\section{Interaction mode and steepest-descent path in the linear multimode problem}

\subsection{Model, conventions and statement}

Consider a point defect on a site of symmetry $T_d$ in a semiconductor. The model has an orbital triplet $T_2$ with real orthonormal states $|x\rangle$, $|y\rangle$, $|z\rangle$, coupled to $N$ pairs of vibrational modes of symmetry $e$. Pair $i$ has the normal coordinates $\mathbf Q_i=(Q_{i\theta},Q_{i\varepsilon})$, both of the dimension of a length, the mass $M_i$, the angular frequency $\omega_i>0$ and the force constant $K_i=M_i\omega_i^2$.

The premises are these. The elastic energy is harmonic, and the vibronic coupling is linear in the coordinates. Spin--orbit coupling and the coupling to modes of other symmetries are set to zero. The nuclei are treated as classical, so that a configuration is a point $\{\mathbf Q_i\}$. The potential-energy matrix in the triplet, with its zero at the energy of the undistorted defect, is
\begin{equation}
H=\sum_{i=1}^{N}\left[\tfrac12K_i\,|\mathbf Q_i|^2\,\mathbf 1-F_i\left(Q_{i\theta}C_\theta+Q_{i\varepsilon}C_\varepsilon\right)\right],
\label{eq:H}
\end{equation}
where, in the order $x,y,z$,
\begin{equation}
C_\theta=\mathrm{diag}\left(-\tfrac12,-\tfrac12,1\right),\qquad
C_\varepsilon=\mathrm{diag}\left(\tfrac{\sqrt3}{2},-\tfrac{\sqrt3}{2},0\right).
\label{eq:C}
\end{equation}
The symmetric square of $T_2$ is $A_1+E+T_2$ and contains $E$ once. By the Wigner--Eckart theorem each pair therefore has one coupling constant $F_i$, and all pairs share the matrices \eqref{eq:C} once their partners are chosen to transform alike. In the state $|z\rangle$ the constant $F_i$ is the force along $Q_{i\theta}$ at the undistorted configuration. It may have either sign. A pair with $F_i=0$ stays undisplaced and is left out of the sums.

Two measures of distance occur. The ordinary one is $R^2=\sum_i|\mathbf Q_i|^2$. The mass-weighted one uses
\begin{equation}
q_i=\sqrt{M_i}\,Q_i,\qquad f_i=F_i/\sqrt{M_i},
\label{eq:mw}
\end{equation}
and measures distance by $\sum_i q_i^2$. The \emph{interaction mode} is defined here as the straight line from the undistorted configuration to a minimum of the lowest potential surface.

For the minimum belonging to $|z\rangle$ all $Q_{i\varepsilon}$ vanish, and $Q_i$ stands for $Q_{i\theta}$. The result to be derived is
\begin{equation}
Q_{i0}=\frac{F_i}{K_i},\qquad E_{\mathrm{JT}}=\sum_i\frac{F_i^2}{2K_i},
\label{eq:min}
\end{equation}
\begin{equation}
K_{\mathrm{eff}}=\frac{\sum_iK_iQ_{i0}^2}{\sum_iQ_{i0}^2},\qquad
M_{\mathrm{eff}}=\frac{\sum_iM_iQ_{i0}^2}{\sum_iQ_{i0}^2},\qquad
\omega_{\mathrm{eff}}^2=\frac{K_{\mathrm{eff}}}{M_{\mathrm{eff}}},
\label{eq:keff}
\end{equation}
\begin{equation}
Q_i(s)=Q_{i0}\left[1-\exp(-\omega_i^2s)\right],\qquad s\ge0.
\label{eq:path}
\end{equation}
Here $E_{\mathrm{JT}}$ is the depth of the minimum below the undistorted configuration, $K_{\mathrm{eff}}$ is the force constant along the interaction mode, and \eqref{eq:path} is the path of steepest descent in the mass-weighted measure. The parameter $s$ has the dimension of a squared time and is not the arc length. In mass-weighted coordinates the path leaves along the force $f_i$ and arrives along the coupled mode of lowest frequency, if that frequency belongs to one pair.

\subsection{First derivation: potential sheets and gradient flow}

\paragraph{Sheets.} Both matrices in \eqref{eq:C} are diagonal, so the eigenvalues of \eqref{eq:H} can be read off. They are
\begin{equation}
V_k=\sum_i\left[\tfrac12K_i|\mathbf Q_i|^2-F_i\,\mathbf u_k\cdot\mathbf Q_i\right],\qquad k=x,y,z,
\label{eq:sheets}
\end{equation}
with the vectors
\begin{equation}
\mathbf u_z=(1,0),\qquad
\mathbf u_x=\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad
\mathbf u_y=\left(-\tfrac12,-\tfrac{\sqrt3}{2}\right).
\label{eq:u}
\end{equation}
These are unit vectors at mutual angles $2\pi/3$. A common rotation of all the planes $(Q_{i\theta},Q_{i\varepsilon})$ by $2\pi/3$ carries one sheet into another, and it suffices to treat $V_z$.

\paragraph{Minimum.} The first derivatives are
\begin{equation}
\frac{\partial V_z}{\partial Q_{i\theta}}=K_iQ_{i\theta}-F_i,\qquad
\frac{\partial V_z}{\partial Q_{i\varepsilon}}=K_iQ_{i\varepsilon}.
\label{eq:grad}
\end{equation}
They vanish together at $Q_{i\theta}=F_i/K_i$, $Q_{i\varepsilon}=0$. The matrix of second derivatives is diagonal with the positive entries $K_i$, so this point is the one minimum of the sheet. Its energy is
\begin{equation}
\sum_i\left[\frac{F_i^2}{2K_i}-\frac{F_i^2}{K_i}\right]=-\sum_i\frac{F_i^2}{2K_i}=-E_{\mathrm{JT}} .
\end{equation}
The other two sheets have the same minimum energy. The lowest surface is the smallest of the three $V_k$ at each configuration, so its global minimum is $-E_{\mathrm{JT}}$. This proves \eqref{eq:min}. For $Q_{i\varepsilon}=0$ the sheets are separated by
\begin{equation}
V_x-V_z=V_y-V_z=\tfrac32\sum_iF_iQ_i,
\label{eq:gap}
\end{equation}
which equals $3E_{\mathrm{JT}}$ at the minimum of $V_z$.

\paragraph{Interaction mode.} The unit vector from the origin to the minimum has the components $e_i=Q_{i0}/(\sum_jQ_{j0}^2)^{1/2}$. On the line $Q_i=Re_i$ the potential is
\begin{equation}
V_z(R)=\tfrac12R^2\sum_iK_ie_i^2-R\sum_iF_ie_i .
\end{equation}
Its second derivative is $\sum_iK_ie_i^2$, which is $K_{\mathrm{eff}}$ in \eqref{eq:keff}. The kinetic energy of a motion along the line is $\frac12\dot R^2\sum_iM_ie_i^2$, which gives $M_{\mathrm{eff}}$. A motion constrained to the line thus has the angular frequency $\omega_{\mathrm{eff}}$.

A change of scale $Q_i=\lambda_iQ_i'$ turns $K_i$ into $\lambda_i^2K_i$ and $M_i$ into $\lambda_i^2M_i$. The products $K_iQ_{i0}^2$ and $M_iQ_{i0}^2$ keep their values, while $\sum_iQ_{i0}^2$ changes if the $\lambda_i$ are not all of modulus one and the changes do not cancel. Hence $K_{\mathrm{eff}}$ refers to the chosen normalisation of the coordinates, and $\omega_{\mathrm{eff}}$ does not.

\paragraph{Descent path.} At the undistorted configuration the three sheets meet, and the lowest surface has no gradient there. The sheet $V_z$ has one, and the path is followed on this sheet. Steepest descent in the mass-weighted measure means that the tangent is minus the gradient with respect to the $q_i$:
\begin{equation}
\frac{dq_i}{ds}=-\frac{\partial V_z}{\partial q_i}=f_i-\omega_i^2q_i,\qquad q_i(0)=0 .
\label{eq:flow}
\end{equation}
For the $\varepsilon$ components the force term is absent, and they stay at zero. Multiplication of \eqref{eq:flow} by $\exp(\omega_i^2s)$ gives
\begin{equation}
\frac{d}{ds}\left[q_i\exp(\omega_i^2s)\right]=f_i\exp(\omega_i^2s),
\end{equation}
and integration from $0$ to $s$ gives
\begin{equation}
q_i(s)=\frac{f_i}{\omega_i^2}\left[1-\exp(-\omega_i^2s)\right].
\label{eq:qsol}
\end{equation}
Division by $\sqrt{M_i}$, with $f_i/(\sqrt{M_i}\,\omega_i^2)=F_i/K_i$, yields \eqref{eq:path}. On this path each term of \eqref{eq:gap} is positive for $s>0$, so $V_z$ remains the lowest sheet.

\paragraph{End directions.} The tangent is
\begin{equation}
\frac{dq_i}{ds}=f_i\exp(-\omega_i^2s).
\label{eq:tangent}
\end{equation}
At $s=0$ it equals the mass-weighted force. In the coordinates $Q_i$ the initial tangent is $F_i/M_i$, which is parallel to $F_i$ if the masses are equal. Number the pairs so that $\omega_1$ is the lowest frequency. The ratio of component $i$ to component 1 in \eqref{eq:tangent} contains the factor $\exp[-(\omega_i^2-\omega_1^2)s]$. It tends to zero for every $\omega_i>\omega_1$, and the path arrives along mode 1. Softness here means low frequency, not a small force constant.

The energy released on the path confirms the depth of the minimum:
\begin{equation}
-\int_0^\infty\frac{dV_z}{ds}\,ds=\sum_if_i^2\int_0^\infty\exp(-2\omega_i^2s)\,ds=\sum_i\frac{f_i^2}{2\omega_i^2}=E_{\mathrm{JT}} .
\end{equation}

\subsection{Second derivation: bounds and successive minimisation}

This route uses neither the gradient of a potential sheet nor a differential equation. The electronic state is left free and is fixed by minimisation.

\paragraph{Energy functional.} Let a normalised electronic state have the weights $w_k\ge0$ in $|x\rangle$, $|y\rangle$, $|z\rangle$, with $w_x+w_y+w_z=1$. The expectation value of \eqref{eq:H} is
\begin{equation}
W=\sum_i\left[\tfrac12K_i|\mathbf Q_i|^2-F_i\,\mathbf p\cdot\mathbf Q_i\right],\qquad
\mathbf p=\left(w_z-\tfrac{w_x+w_y}{2},\ \tfrac{\sqrt3}{2}(w_x-w_y)\right).
\label{eq:W}
\end{equation}
By the variational theorem the lowest surface is the minimum of $W$ over the weights. Squaring $\mathbf p$ and using the normalisation gives
\begin{equation}
|\mathbf p|^2=1-3\left(w_xw_y+w_yw_z+w_zw_x\right)\le1 .
\label{eq:p}
\end{equation}
Equality requires all three products to vanish, so that one weight is 1.

\paragraph{Minimum.} Write $X^2=\sum_iK_i|\mathbf Q_i|^2$ with $X\ge0$, and $\mathcal E=\sum_iF_i^2/(2K_i)$. The Cauchy--Schwarz inequality, applied to the vectors with the components $F_i\mathbf p/\sqrt{K_i}$ and $\sqrt{K_i}\,\mathbf Q_i$, gives
\begin{equation}
\sum_iF_i\,\mathbf p\cdot\mathbf Q_i\le\sqrt{2\mathcal E}\,|\mathbf p|\,X .
\label{eq:cs}
\end{equation}
Therefore
\begin{equation}
W\ge\tfrac12X^2-\sqrt{2\mathcal E}\,|\mathbf p|\,X
=\tfrac12\left(X-\sqrt{2\mathcal E}\,|\mathbf p|\right)^2-\mathcal E|\mathbf p|^2\ge-\mathcal E .
\label{eq:bound}
\end{equation}
The bound is reached if three conditions hold. One weight is 1, say $w_z$, so that $\mathbf p=(1,0)$. The two vectors in \eqref{eq:cs} are parallel, so that $K_i\mathbf Q_i=\lambda F_i\mathbf p$ with a common $\lambda\ge0$. Finally $X=\sqrt{2\mathcal E}$, which fixes $\lambda=1$. Thus $Q_{i0}=F_i/K_i$ and $E_{\mathrm{JT}}=\mathcal E$, in agreement with \eqref{eq:min}.

\paragraph{Interaction mode.} At the minimum the elastic energy is $\frac12X^2=E_{\mathrm{JT}}$. Since the total is $-E_{\mathrm{JT}}$, the coupling energy is $-2E_{\mathrm{JT}}$. At the configuration $tQ_{i0}$ the first scales as $t^2$ and the second as $t$, so
\begin{equation}
W(t)=E_{\mathrm{JT}}\left(t^2-2t\right).
\label{eq:virial}
\end{equation}
The distance from the origin is $R=t(\sum_iQ_{i0}^2)^{1/2}$. Equating the quadratic term to $\frac12K_{\mathrm{eff}}R^2$ gives
\begin{equation}
K_{\mathrm{eff}}=\frac{2E_{\mathrm{JT}}}{\sum_iQ_{i0}^2}=\frac{\sum_iK_iQ_{i0}^2}{\sum_iQ_{i0}^2} .
\end{equation}
The kinetic energy $\frac12\dot t^2\sum_iM_iQ_{i0}^2$, set equal to $\frac12M_{\mathrm{eff}}\dot R^2$, gives the second member of \eqref{eq:keff}, and the quotient of the two gives the third.

\paragraph{Descent by finite steps.} Let $\mathbf Q_i^{(n)}$ be the configuration after $n$ steps, with $\mathbf Q_i^{(0)}=0$. The next configuration minimises
\begin{equation}
\Phi=W+\frac1{2\eta}\sum_iM_i\left|\mathbf Q_i-\mathbf Q_i^{(n)}\right|^2,\qquad\eta>0,
\label{eq:Phi}
\end{equation}
over all coordinates and weights. No configuration at the same or a smaller mass-weighted distance from $\mathbf Q_i^{(n)}$ can have a lower energy, because it would lower $\Phi$. Each step thus makes the greatest energy drop for its length. The limit of vanishing $\eta$ defines the path of steepest descent.

Suppose that $\mathbf Q_i^{(n)}=(a_i,0)$ with $F_ia_i\ge0$, which holds for $n=0$. With $G_i=K_i+M_i/\eta$ and $\mathbf g_i=F_i\mathbf p+(M_ia_i/\eta)\mathbf u_z$, where $\mathbf u_z=(1,0)$, completing the square gives
\begin{equation}
\Phi=\sum_i\left[\frac{G_i}{2}\left|\mathbf Q_i-\frac{\mathbf g_i}{G_i}\right|^2-\frac{|\mathbf g_i|^2}{2G_i}+\frac{M_ia_i^2}{2\eta}\right].
\end{equation}
The coordinates therefore take the values $\mathbf g_i/G_i$, and the weights must maximise the sum of $|\mathbf g_i|^2/(2G_i)$, where
\begin{equation}
|\mathbf g_i|^2=F_i^2|\mathbf p|^2+\frac{2M_iF_ia_i}{\eta}\,p_\theta+\frac{M_i^2a_i^2}{\eta^2} .
\end{equation}
The coefficients of $|\mathbf p|^2$ and $p_\theta$ are not negative, and both quantities are at most 1. Both reach 1 at $w_z=1$. In the first step, where $a_i=0$, the other two pure states do equally well, and the choice of $|z\rangle$ selects one of three equivalent wells. In every later step $F_ia_i>0$, and $w_z=1$ is the one maximum.

The new coordinate is $a_i'=(F_i+M_ia_i/\eta)/G_i$. Subtraction from $Q_{i0}$ gives
\begin{equation}
Q_{i0}-a_i'=\frac{Q_{i0}-a_i}{1+\omega_i^2\eta} .
\label{eq:step}
\end{equation}
The new coordinate lies between the old one and $Q_{i0}$, so $F_ia_i'>0$ and the argument can be repeated. After $n$ steps of size $\eta=s/n$,
\begin{equation}
Q_i^{(n)}=Q_{i0}\left[1-\left(1+\frac{\omega_i^2s}{n}\right)^{-n}\right]
\ \longrightarrow\ Q_{i0}\left[1-\exp(-\omega_i^2s)\right],\qquad n\to\infty,
\label{eq:limit}
\end{equation}
which is \eqref{eq:path}.

\paragraph{End directions.} By \eqref{eq:step} the first step leads to $a_i=F_i\eta/(M_i+K_i\eta)$. Its mass-weighted displacement, divided by $\eta$, tends to $F_i/\sqrt{M_i}=f_i$ as $\eta\to0$, so the path leaves along the force. The displacement still missing in mode $i$, divided by that in mode 1, is $(Q_{i0}/Q_{10})\exp[-(\omega_i^2-\omega_1^2)s]$ by \eqref{eq:limit}. It vanishes as $s\to\infty$ for $\omega_i>\omega_1$, so the path arrives along mode 1.

\subsection{What each route assumes}

Both routes rest on the premises stated with \eqref{eq:H}: harmonic elastic energy, linear coupling to $e$ modes, classical nuclei, and positive $K_i$ and $M_i$.

Both also use the fact that the coupling matrices \eqref{eq:C} are diagonal in one fixed basis.

In the first route each sheet is then a paraboloid, and \eqref{eq:flow} is linear with constant coefficients. This route needs a differentiable potential at the starting point, and obtains it by choosing a sheet before the descent begins. That this sheet stays lowest is checked afterwards with \eqref{eq:gap}.

The second route assumes the variational theorem for the lowest electronic state and uses the matrices through the bound \eqref{eq:p}. It needs no gradient at the degenerate configuration, since the first minimisation leaves three equivalent wells, of which one is chosen. In exchange it defines steepest descent by the greatest drop per step and requires the limit \eqref{eq:limit}. The first route defines the same path by its tangent.

\subsection{A four-mode model}

Elimination of $s$ in favour of $v=Q_1/Q_{10}$ gives the shape of the path:
\begin{equation}
\frac{Q_i}{Q_{i0}}=1-(1-v)^{r_i},\qquad r_i=\frac{\omega_i^2}{\omega_1^2},\qquad 0\le v<1 .
\label{eq:shape}
\end{equation}
For $r_i>1$ and $0<v<1$ the right-hand side exceeds $v$, so the stiffer modes complete their displacement earlier. The table applies this to a model defect with four pairs, whose quanta, masses and forces are assumed. The last column is \eqref{eq:shape} at $v=\frac12$.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$i$ & $\hbar\omega_i$ & $M_i$ & $F_i$ & $K_i$ & $Q_{i0}$ & $F_i^2/2K_i$ & $Q_i/Q_{i0}$\\
 & meV & amu & eV/\AA & eV/\AA$^2$ & \AA & meV & \\
\hline
1 & 10 & 40 & 0.2 & 0.957 & 0.209 & 20.9 & 0.500\\
2 & 20 & 30 & 0.5 & 2.87 & 0.174 & 43.5 & 0.938\\
3 & 35 & 30 & 0.8 & 8.79 & 0.0910 & 36.4 & 1.000\\
4 & 55 & 20 & 0.6 & 14.5 & 0.0415 & 12.4 & 1.000\\
\hline
\end{tabular}
\end{center}

The sums give $E_{\mathrm{JT}}=$ 113~meV, $K_{\mathrm{eff}}=$ 2.70~eV/\AA$^2$, $M_{\mathrm{eff}}=$ 35.0~amu and $\hbar\omega_{\mathrm{eff}}=$ 17.9~meV. In mass-weighted coordinates the path leaves at an angle of 53.2 degrees to the interaction mode and arrives at 39.6 degrees to it. Its length, from the integral of the tangent, is 1.19 times that of the straight line.

How does the steepest-descent path depart from the interaction mode on the way to the minimum? The plot shows the relative displacements $Q_i/Q_{i0}$ of pairs 2 to 4 against that of pair 1, for the fixed quanta 10, 20, 35 and 55~meV of pairs 1 to 4; on the interaction mode all pairs follow the diagonal. The path curves rise above the diagonal, more steeply for the higher frequencies, and become flat towards the minimum, where the remaining displacement is along mode 1.

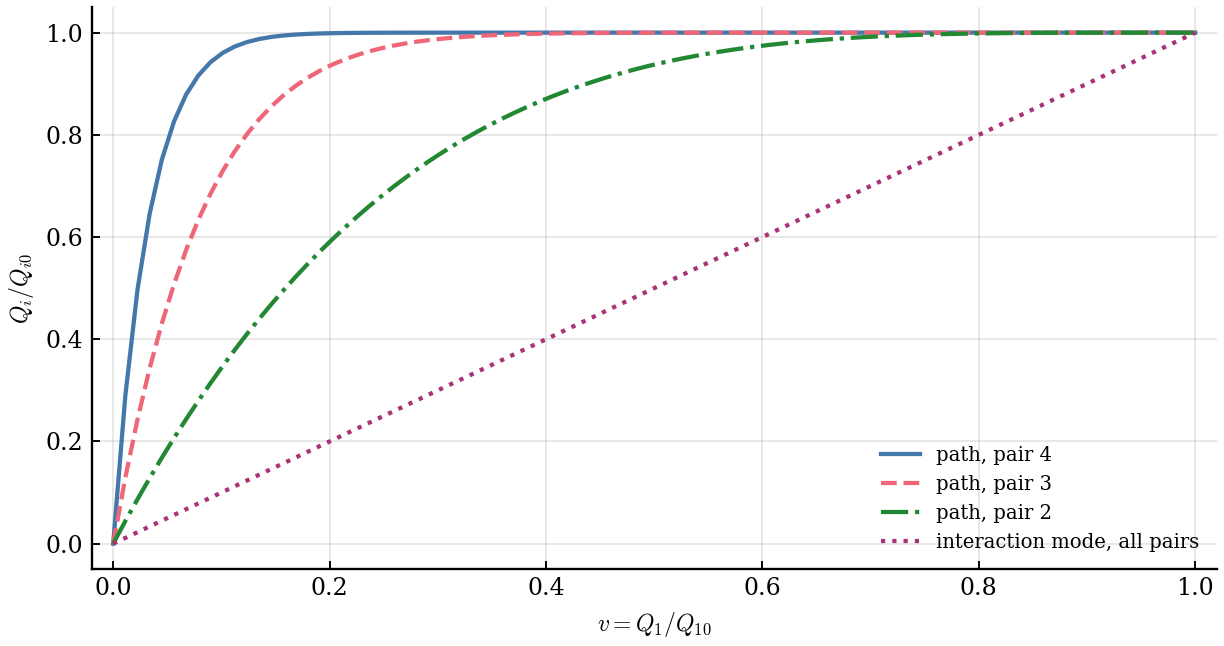

A straight line along the initial force, $q_i=\tau f_i$, has the potential $\frac12\tau^2\sum_if_i^2\omega_i^2-\tau\sum_if_i^2$. Its lowest value is
\begin{equation}
-\frac{\left(\sum_if_i^2\right)^2}{2\sum_if_i^2\omega_i^2}\ \ge\ -E_{\mathrm{JT}},
\end{equation}
where the inequality is that of Cauchy and Schwarz with $2E_{\mathrm{JT}}=\sum_if_i^2/\omega_i^2$. In the model this line releases 58.9~meV, and the remaining 54.4~meV is gained by the turn towards the softer modes.